\section*{Recovering the $N$-particle wavefunction from the field}

A state of $N$ identical nonrelativistic particles can be written as a vector in Fock space or as a function of $N$ sets of coordinates. The problems below construct the map between the two descriptions, prove that it preserves scalar products and the equation of motion, and apply it to the $1s^2$ ground state of Li$^+$.

Let $x=(\mathbf r,\sigma)$ combine position and spin projection. The symbol $\int dx$ includes the sum over $\sigma$, and $\delta(x-x')$ includes a Kronecker delta in spin. With $\eta=+1$ for bosons and $\eta=-1$ for fermions, the field operators obey
\begin{equation}
\psi(x)\psi^\dagger(x')-\eta\,\psi^\dagger(x')\psi(x)=\delta(x-x'),\qquad
\psi(x)\psi(x')=\eta\,\psi(x')\psi(x),
\label{eq:alg}
\end{equation}
and the adjoint relations. The normalised vacuum satisfies $\psi(x)|0\rangle=0$, and Fock space is spanned by the vacuum and the vectors obtained from it with creation operators. The Hamiltonian is
\begin{equation}
H=\int dx\,\psi^\dagger(x)\,h\,\psi(x)
+\frac12\int dx\,dx'\,\psi^\dagger(x)\psi^\dagger(x')\,v(x,x')\,\psi(x')\psi(x).
\label{eq:H}
\end{equation}
Here $h$ is a Hermitian one-particle operator acting on the argument of the field to its right. The pair potential $v(x,x')=v(\mathbf r-\mathbf r')$ is real and even, so that $v(x,x')=v(x',x)$.

We work in the Schr\"odinger picture: the fields are independent of time and $i\hbar\,\partial_t|\Psi(t)\rangle=H|\Psi(t)\rangle$. We take $H$ to be self-adjoint and the states to lie in its domain, and identities containing delta functions hold as distributions. With the abbreviation
\begin{equation}
A_n=\psi(x_n)\cdots\psi(x_2)\,\psi(x_1),\qquad A_0=1,
\end{equation}
the function to be studied is
\begin{equation}
\Psi(x_1,\dots,x_N,t)=\frac{1}{\sqrt{N!}}\,\langle0|\psi(x_N)\cdots\psi(x_1)|\Psi(t)\rangle
=\frac{\langle0|A_N|\Psi(t)\rangle}{\sqrt{N!}} .
\label{eq:def}
\end{equation}
For spinless particles each $x_i$ reduces to $\mathbf r_i$.

\subsection*{Problem 1. Counting particles}

Let $\hat N=\int dx\,\psi^\dagger(x)\psi(x)$. Show that $\psi$ lowers and $\psi^\dagger$ raises its eigenvalue by one, and that $H$ conserves it. For a state with $\hat N|\Psi\rangle=N|\Psi\rangle$, show that
\begin{equation}
A_N|\Psi\rangle=\sqrt{N!}\;\Psi(x_1,\dots,x_N)\,|0\rangle .
\label{eq:empty}
\end{equation}

\paragraph{Solution.}
Because $\eta^2=1$, any three operators satisfy
\begin{equation}
[X,YZ]=(XY-\eta YX)Z+\eta Y(XZ-\eta ZX),
\end{equation}
where the square bracket is the ordinary commutator. Together with \eqref{eq:alg} this gives, for either statistics,
\begin{equation}
[\psi(x),\psi^\dagger(y)\psi(y')]=\delta(x-y)\,\psi(y').
\label{eq:bilinear}
\end{equation}
Setting $y'=y$ and integrating yields $[\psi(x),\hat N]=\psi(x)$. This relation and its adjoint read
\begin{equation}
\hat N\psi(x)=\psi(x)(\hat N-1),\qquad
\hat N\psi^\dagger(x)=\psi^\dagger(x)(\hat N+1).
\label{eq:ladder}
\end{equation}
Each term of $H$ has as many creation as annihilation operators, so $[H,\hat N]=0$. A normalised state with $N$ particles at one time therefore has $N$ particles at all times, and it stays normalised because the evolution is unitary.

Since $\hat N|0\rangle=0$, a vector built with $n$ creation operators has eigenvalue $n$. These vectors span Fock space, so every vector of eigenvalue zero is a multiple of $|0\rangle$. By \eqref{eq:ladder}, $\hat N A_N|\Psi\rangle=0$. Hence $A_N|\Psi\rangle=|0\rangle\langle0|A_N|\Psi\rangle$, which is \eqref{eq:empty}.

\subsection*{Problem 2. Exchange symmetry and normalisation}

Show that the function \eqref{eq:def} is symmetric for bosons and antisymmetric for fermions. Show that two $N$-particle vectors have the same scalar product as their wavefunctions.

\paragraph{Solution.}
By \eqref{eq:alg}, exchanging two neighbouring factors in $A_N$ multiplies it by $\eta$. To exchange the factors with labels $i<j$, move one past $j-i$ neighbours and the other back past $j-i-1$. The number of steps, $2(j-i)-1$, is odd, so
\begin{equation}
\Psi(\dots,x_j,\dots,x_i,\dots,t)=\eta\,\Psi(\dots,x_i,\dots,x_j,\dots,t).
\label{eq:sym}
\end{equation}

For the scalar product define $Q_n=\int dx_1\cdots dx_n\,A_n^\dagger A_n$, with $Q_0=1$. The two operators in the middle of $A_n^\dagger A_n$ are $\psi^\dagger(x_n)\psi(x_n)$, and the integral over $x_n$ turns them into $\hat N$. Moving $\hat N$ to the right through $n-1$ annihilation operators gives
\begin{equation}
Q_n=\int dx_1\cdots dx_{n-1}\,A_{n-1}^\dagger\,\hat N\,A_{n-1}
=Q_{n-1}\,(\hat N-n+1).
\end{equation}
Thus $Q_n=\hat N(\hat N-1)\cdots(\hat N-n+1)$, and $Q_N$ multiplies every $N$-particle vector by $N!$. For two such vectors, \eqref{eq:empty} and its adjoint give
\begin{equation}
\langle\Phi|\Psi\rangle=\frac{1}{N!}\int dx_1\cdots dx_N\,\langle\Phi|A_N^\dagger A_N|\Psi\rangle
=\int dx_1\cdots dx_N\,\Phi^*\,\Psi .
\label{eq:scalar}
\end{equation}
In particular, $\langle\Psi|\Psi\rangle=1$ implies $\int|\Psi|^2\,dx_1\cdots dx_N=1$, with each coordinate running over its whole range. The factor $(N!)^{-1/2}$ in \eqref{eq:def} is what cancels the eigenvalue of $Q_N$.

\subsection*{Problem 3. The inverse map}

Reconstruct an $N$-particle vector from its wavefunction, and show that every square-integrable function with the symmetry \eqref{eq:sym} belongs to such a vector. Find the wavefunction of $c_1^\dagger\cdots c_N^\dagger|0\rangle$, where $c_k^\dagger=\int dx\,\phi_k(x)\psi^\dagger(x)$ creates a particle in the spin orbital $\phi_k$.

\paragraph{Solution.}
Write $|\Psi\rangle=Q_N|\Psi\rangle/N!$ and insert \eqref{eq:empty}:
\begin{equation}
|\Psi\rangle=\frac{1}{\sqrt{N!}}\int dx_1\cdots dx_N\,\Psi(x_1,\dots,x_N)\,
\psi^\dagger(x_1)\cdots\psi^\dagger(x_N)|0\rangle .
\label{eq:inverse}
\end{equation}
The wavefunction therefore determines the vector.

For the converse, move $\psi(x_1)$ to the right through a string of creation operators until it annihilates the vacuum. Each step produces a delta function and a reordered term carrying a factor $\eta$, so
\begin{equation}
\psi(x_1)\,\psi^\dagger(y_1)\cdots\psi^\dagger(y_N)|0\rangle
=\sum_{k=1}^N\eta^{k-1}\,\delta(x_1-y_k)\prod_{l\ne k}\psi^\dagger(y_l)\,|0\rangle ,
\end{equation}
where the remaining factors keep their order. Repeating this with $\psi(x_2),\dots,\psi(x_N)$ pairs each $x_i$ with one $y_{P(i)}$, and each permutation $P$ occurs once. The accumulated exponent of $\eta$ is the number of inversions of $P$. Writing $\eta^P=1$ for even and $\eta^P=\eta$ for odd permutations, we obtain
\begin{equation}
\langle0|A_N\,\psi^\dagger(y_1)\cdots\psi^\dagger(y_N)|0\rangle
=\sum_P\eta^P\prod_{i=1}^N\delta(x_i-y_{P(i)}).
\label{eq:overlap}
\end{equation}
Now put any square-integrable $f$ in place of $\Psi$ on the right of \eqref{eq:inverse}. By \eqref{eq:overlap}, the resulting vector has the wavefunction
\begin{equation}
\frac{1}{N!}\sum_P\eta^P f(x_{P(1)},\dots,x_{P(N)}).
\end{equation}
If $f$ has the symmetry \eqref{eq:sym}, all $N!$ terms equal $f$, and $f$ is recovered. With \eqref{eq:scalar}, this makes \eqref{eq:def} a unitary map from the $N$-particle sector onto the symmetric or antisymmetric square-integrable functions.

Multiplying \eqref{eq:overlap} by $\phi_1(y_1)\cdots\phi_N(y_N)/\sqrt{N!}$ and integrating gives the wavefunction of $c_1^\dagger\cdots c_N^\dagger|0\rangle$:
\begin{equation}
\frac{1}{\sqrt{N!}}\sum_P\eta^P\,\phi_{P(1)}(x_1)\cdots\phi_{P(N)}(x_N).
\label{eq:slater}
\end{equation}
The sum is a permanent for bosons and a Slater determinant for fermions. Orthogonality of the orbitals was not used; the function has the same norm as the vector, whatever that norm is.

\subsection*{Problem 4. Commuting the field with the Hamiltonian}

Define the potential operator
\begin{equation}
W(x)=\int dy\,v(x,y)\,\psi^\dagger(y)\psi(y).
\end{equation}
Show that, for both statistics,
\begin{equation}
[\psi(x),H]=h\,\psi(x)+W(x)\,\psi(x),
\label{eq:comm}
\end{equation}
and that
\begin{equation}
\psi(x')\,W(x)=\bigl(W(x)+v(x,x')\bigr)\psi(x'),\qquad \langle0|W(x)=0 .
\label{eq:W}
\end{equation}

\paragraph{Solution.}
For the one-particle part of $H$, let $h$ act on $y'$ in \eqref{eq:bilinear}, set $y'=y$ and integrate over $y$. The result is $h\psi(x)$.

Call the interaction part $V$. Two applications of \eqref{eq:alg} give
\begin{equation}
[\psi(x),\psi^\dagger(y)\psi^\dagger(y')]
=\delta(x-y)\,\psi^\dagger(y')+\eta\,\delta(x-y')\,\psi^\dagger(y).
\end{equation}
The field $\psi(x)$ commutes with the pair $\psi(y')\psi(y)$, since passing both factors gives $\eta^2=1$. Therefore
\begin{equation}
\begin{split}
[\psi(x),V]={}&\frac12\int dy'\,v(x,y')\,\psi^\dagger(y')\psi(y')\psi(x)\\
&+\frac{\eta}{2}\int dy\,v(y,x)\,\psi^\dagger(y)\psi(x)\psi(y).
\end{split}
\end{equation}
In the second integral, $\psi(x)\psi(y)=\eta\,\psi(y)\psi(x)$ removes the factor $\eta$, and $v(y,x)=v(x,y)$ makes the term equal to the first. The two halves add to $W(x)\psi(x)$, which proves \eqref{eq:comm}.

Equation \eqref{eq:bilinear} also gives $[\psi(x'),W(x)]=v(x,x')\psi(x')$, the first relation in \eqref{eq:W}. The second follows from $\langle0|\psi^\dagger(y)=0$.

\subsection*{Problem 5. The first-quantised Schr\"odinger equation}

Derive the equation of motion of $\Psi(x_1,\dots,x_N,t)$, and express the matrix elements of $H$ through wavefunctions.

\paragraph{Solution.}
Differentiating \eqref{eq:def} gives
\begin{equation}
i\hbar\,\partial_t\Psi=\frac{1}{\sqrt{N!}}\,\langle0|A_NH|\Psi(t)\rangle .
\end{equation}
Both terms of $H$ have a creation operator on the left, so $\langle0|H=0$ and $A_NH$ may be replaced by $[A_N,H]$. The product rule for commutators and \eqref{eq:comm} then yield
\begin{equation}
\langle0|A_NH=\sum_{i=1}^N\langle0|\,\psi(x_N)\cdots\psi(x_{i+1})\,
\bigl(h(i)+W(x_i)\bigr)\,\psi(x_i)\cdots\psi(x_1),
\end{equation}
where $h(i)$ is $h$ acting on $x_i$. The other fields do not depend on $x_i$, so $h(i)$ can be taken in front of the whole product.

The operator $W(x_i)$ is moved to the left with \eqref{eq:W}. It passes the fields with $j>i$, leaves a term $v(x_i,x_j)$ at each of them, and finally gives zero on $\langle0|$. Each pair of particles thus appears once, and
\begin{equation}
\langle0|A_NH=H_N\,\langle0|A_N,\qquad
H_N=\sum_{i=1}^Nh(i)+\sum_{i<j}v(\mathbf r_i-\mathbf r_j).
\label{eq:intertwine}
\end{equation}
Applying this identity to $|\Psi(t)\rangle$ gives
\begin{equation}
i\hbar\,\frac{\partial}{\partial t}\Psi(x_1,\dots,x_N,t)
=\Bigl[\sum_{i=1}^Nh(i)+\sum_{i<j}v(\mathbf r_i-\mathbf r_j)\Bigr]\Psi(x_1,\dots,x_N,t).
\label{eq:schr}
\end{equation}
There is no self-interaction term $v(x_i,x_i)$, because the ordering in \eqref{eq:H} places $W(x_i)$ to the left of $\psi(x_i)$. The sign $\eta$ has dropped out of $H_N$; the statistics enters through the condition \eqref{eq:sym} on the solutions.

For a normalised $N$-particle state evolving under \eqref{eq:H}, the function \eqref{eq:def} is therefore normalised, has the exchange symmetry of the field, and obeys \eqref{eq:schr}. Equation \eqref{eq:intertwine} also says that $H|\Psi\rangle$ has the wavefunction $H_N\Psi$, so \eqref{eq:scalar} gives
\begin{equation}
\langle\Phi|H|\Psi\rangle=\int dx_1\cdots dx_N\,\Phi^*\,H_N\Psi .
\label{eq:matrix}
\end{equation}
Since the map is unitary, $H$ in the $N$-particle sector has the same spectrum as $H_N$ on functions of the symmetry $\eta$.

\subsection*{Problem 6. The $1s^2$ wavefunction of Li$^+$}

Model Li$^+$ as two electrons ($N=2$, $\eta=-1$) with kinetic and Coulomb energies in the field of a fixed point nucleus of charge number $Z=3$. Measure lengths in Bohr radii $a_0$ and energies in hartrees $E_{\rm h}$, so that
\begin{equation}
h=-\frac12\nabla^2-\frac Zr,\qquad v(\mathbf r-\mathbf r')=\frac{1}{|\mathbf r-\mathbf r'|}.
\end{equation}
For an exponent $a>0$ define a normalised $1s$ orbital and its creation operators by
\begin{equation}
\varphi_a(r)=\sqrt{\frac{a^3}{\pi}}\;e^{-ar},\qquad
c^\dagger_{a\sigma}=\int d^3r\,\varphi_a(r)\,\psi^\dagger(\mathbf r,\sigma).
\end{equation}
Find the wavefunction of $|1s^2\rangle=c^\dagger_{\kappa\uparrow}c^\dagger_{\kappa\downarrow}|0\rangle$. Decide whether some exponent $\kappa$ makes this vector an eigenstate of $H$.

\paragraph{Solution.}
Equation \eqref{eq:slater} gives a determinant of two spin orbitals with a common spatial factor:
\begin{equation}
\Psi_\kappa(x_1,x_2)=\frac{\kappa^3}{\pi}\,e^{-\kappa(r_1+r_2)}\,\chi,\qquad
\chi=\frac{\delta_{\sigma_1\uparrow}\delta_{\sigma_2\downarrow}-\delta_{\sigma_1\downarrow}\delta_{\sigma_2\uparrow}}{\sqrt2}.
\label{eq:closed}
\end{equation}
The spatial part is symmetric and normalised. The singlet $\chi$ carries the antisymmetry, and its normalising factor is the $(2!)^{-1/2}$ of \eqref{eq:def}.

By Problem 5, an eigenvector of $H$ has a wavefunction that is an eigenfunction of $H_2=h(1)+h(2)+1/r_{12}$, where $r_{12}=|\mathbf r_1-\mathbf r_2|$. The radial Laplacian gives
\begin{equation}
h\,\varphi_a=\Bigl(-\frac{a^2}{2}+\frac{a-Z}{r}\Bigr)\varphi_a ,
\label{eq:hphi}
\end{equation}
and hence
\begin{equation}
H_2\Psi_\kappa=\Bigl[-\kappa^2+(\kappa-Z)\Bigl(\frac1{r_1}+\frac1{r_2}\Bigr)+\frac1{r_{12}}\Bigr]\Psi_\kappa .
\end{equation}
Without the repulsion, $\kappa=Z$ gives an eigenstate of energy $-Z^2$. With it, the bracket depends on the angle between $\mathbf r_1$ and $\mathbf r_2$ for every $\kappa$. The vector $|1s^2\rangle$ is then not an eigenstate, and we use it as a trial state.

\subsection*{Problem 7. Bounds on the ground-state energy}

Evaluate the overlap $S$ and the matrix element $h_{ab}$ of $\varphi_a$ and $\varphi_b$, and the Coulomb energy $J_{ab}$ of the densities $\varphi_a^2$ and $\varphi_b^2$. Minimise $\langle1s^2|H|1s^2\rangle$, and bound the ground-state energy $E_0$ of the model from both sides.

\paragraph{Solution.}
All radial integrals follow from $\int_0^\infty r^ne^{-pr}dr=n!/p^{n+1}$. In the density $\varphi_a^2$ the mean of $1/r$ is $a$, and the mean of $r$ is $3/(2a)$. A product of two orbitals is a multiple of a density of the same form:
\begin{equation}
\varphi_a\varphi_b=S\,\varphi_{(a+b)/2}^2,\qquad S=\frac{8(ab)^{3/2}}{(a+b)^3}.
\label{eq:S}
\end{equation}
Combining this with \eqref{eq:hphi} gives
\begin{equation}
h_{ab}=S\Bigl[-\frac{b^2}{2}+(b-Z)\,\frac{a+b}{2}\Bigr]=\frac S2\,\bigl[ab-Z(a+b)\bigr].
\label{eq:hab}
\end{equation}
The angular average of $1/|\mathbf r-\mathbf r'|$ is $1/\max(r,r')$, so the density $\varphi_b^2$ produces the potential
\begin{equation}
U_b(r)=4b^3\Bigl[\frac1r\int_0^rs^2e^{-2bs}ds+\int_r^\infty s\,e^{-2bs}ds\Bigr]
=\frac1r-\Bigl(b+\frac1r\Bigr)e^{-2br}.
\end{equation}
Averaging it over $\varphi_a^2$ yields
\begin{equation}
J_{ab}=a-\frac{a^3b}{(a+b)^3}-\frac{a^3}{(a+b)^2}=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3},
\label{eq:J}
\end{equation}
and in particular $J_{\kappa\kappa}=5\kappa/8$.

By \eqref{eq:matrix}, the Fock-space expectation value is the integral of $\Psi_\kappa^*H_2\Psi_\kappa$. The spin sum equals one, leaving
\begin{equation}
\langle1s^2|H|1s^2\rangle=2h_{\kappa\kappa}+J_{\kappa\kappa}=\kappa^2-2Z\kappa+\frac58\,\kappa .
\end{equation}
The minimum lies at $\kappa_{\rm c}=Z-5/16$ and has the value $E_{\rm c}=-\kappa_{\rm c}^2$. For Li$^+$,
\begin{equation}
\kappa_{\rm c}=2.6875,\qquad
E_{\rm c}=-7.2227\,E_{\rm h}=-196.54\ \mathrm{eV}.
\end{equation}
The Rayleigh--Ritz principle gives $E_0\le E_{\rm c}$. The lowest eigenvalue of the hydrogen-like operator $h$ is $-Z^2/2$ and the repulsion is positive, so $E_0\ge-Z^2=-9\,E_{\rm h}$.

\subsection*{Problem 8. Radial correlation in the ground state of Li$^+$}

Give the two $1s$ electrons different exponents by taking
\begin{equation}
|a,b\rangle=C\,\bigl(c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}+c^\dagger_{b\uparrow}c^\dagger_{a\downarrow}\bigr)|0\rangle,\qquad C>0 .
\end{equation}
Normalise this vector in Fock space, recover its wavefunction and check the norm there. Minimise the energy for Li$^+$, and find the covariance of the distances $r_1$ and $r_2$.

\paragraph{Solution.}
From \eqref{eq:alg}, the anticommutator of $c_{a\sigma}$ and $c^\dagger_{b\sigma'}$ is $S\,\delta_{\sigma\sigma'}$. Each of the two terms in $|a,b\rangle/C$ has unit norm, and their overlap is
\begin{equation}
\langle0|c_{b\downarrow}c_{a\uparrow}\,c^\dagger_{b\uparrow}c^\dagger_{a\downarrow}|0\rangle=S^2 .
\end{equation}
Hence $C^{-2}=2(1+S^2)$. Applying \eqref{eq:slater} to each term and collecting equal spin factors gives
\begin{equation}
\Psi_{ab}(x_1,x_2)=C\,\bigl[\varphi_a(r_1)\varphi_b(r_2)+\varphi_b(r_1)\varphi_a(r_2)\bigr]\chi .
\label{eq:split}
\end{equation}
This function is antisymmetric under $x_1\leftrightarrow x_2$. Its squared norm is $C^2(2+2S^2)=1$, as \eqref{eq:scalar} requires, and for $a=b$ it reduces to \eqref{eq:closed}.

Introduce $\kappa=(a+b)/2$ and $u=ab/\kappa^2$, so that $0<u\le1$, $S^2=u^3$ and, for $a\ge b$, the exponents are $\kappa(1\pm\sqrt{1-u})$. By \eqref{eq:S}, the cross term of the repulsion is $S^2J_{\kappa\kappa}$. Equation \eqref{eq:matrix} then gives
\begin{equation}
E=\frac{h_{aa}+h_{bb}+2S\,h_{ab}+J_{ab}+S^2J_{\kappa\kappa}}{1+S^2}=\kappa^2T(u)-\kappa B(u),
\end{equation}
where \eqref{eq:hab} and \eqref{eq:J} yield
\begin{equation}
T(u)=\frac{2-u+u^4}{1+u^3},\qquad
B(u)=2Z-\frac{u\,(4+u+5u^2)}{8\,(1+u^3)}.
\end{equation}
At fixed $u$ the minimum lies at $\kappa=B/(2T)$ and equals $E(u)=-B^2/(4T)$. At $u=1$ we have $T=1$, $B=2\kappa_{\rm c}$, $T'=0$ and $B'=-3/8$, so
\begin{equation}
\frac{dE}{du}\Big|_{u=1}=\frac38\,\kappa_{\rm c}>0 .
\end{equation}
A small splitting of the exponents therefore lowers the energy below $E_{\rm c}$.

The parameter $u$ is varied in the figure, which shows $E(u)$ for $Z=3$ with $\kappa$ optimised at each point. As $u$ decreases from the single determinant at $u=1$, the energy falls below $E_{\rm c}$, reaches a minimum $E_{\rm s}$ that is lower by $0.026\,E_{\rm h}$, and rises above $E_{\rm c}$ once the exponents differ too much.

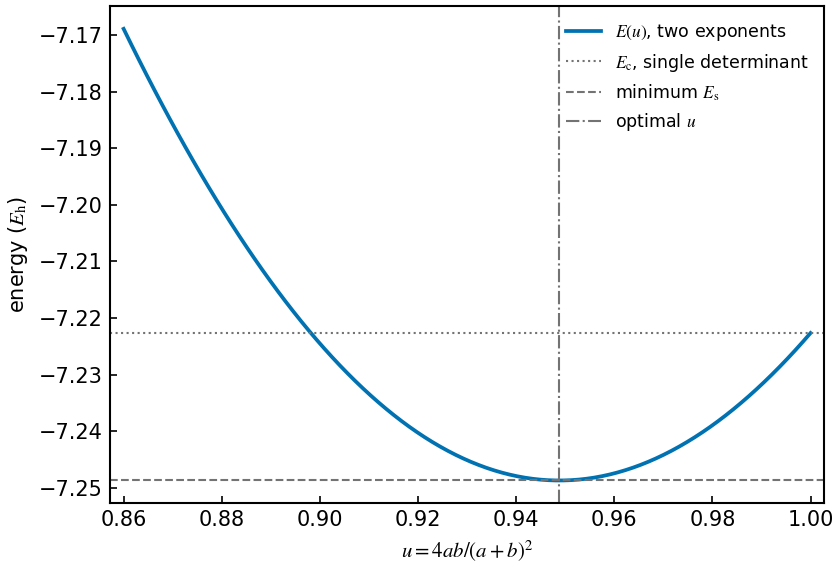

Numerical minimisation for Li$^+$ gives $u=0.9488$, $a=3.295$ and $b=2.079$, with the energy
\begin{equation}
E_{\rm s}=-7.2487\,E_{\rm h}=-197.25\ \mathrm{eV}.
\end{equation}
This lies $0.710$ eV below $E_{\rm c}$ and tightens the upper bound to $E_0\le E_{\rm s}$. The one-electron ion has the ground-state energy $-Z^2/2$, so the ionisation energy of Li$^+$ in this model is at least $-Z^2/2-E_{\rm s}$, or $74.8$ eV. The optimised wavefunction, in atomic units, is
\begin{equation}
\Psi_{ab}=D\,\bigl(e^{-ar_1-br_2}+e^{-br_1-ar_2}\bigr)\chi,\qquad
D=\frac{C\,(ab)^{3/2}}{\pi}=2.96.
\end{equation}

Averaging over $|\Psi_{ab}|^2$ with \eqref{eq:S} and the mean radius $3/(2a)$ gives
\begin{equation}
\langle r_1\rangle=\langle r_2\rangle=\frac{3g}{2\kappa},\qquad
\langle r_1r_2\rangle=\frac{9g}{4\kappa^2},\qquad
g=\frac{u^{-1}+u^3}{1+u^3}=1+\frac{1-u}{u\,(1+u^3)} .
\end{equation}
The covariance is thus
\begin{equation}
\langle r_1r_2\rangle-\langle r_1\rangle\langle r_2\rangle=-\frac{9}{4\kappa^2}\,g\,(g-1).
\end{equation}
It vanishes for the single determinant \eqref{eq:closed}, where $u=1$, and is negative for $u<1$. In the optimised state of Li$^+$ the mean distance of an electron from the nucleus is $0.575\,a_0$ and the covariance is $-0.0093\,a_0^2$: the distances of the two electrons from the nucleus are anticorrelated.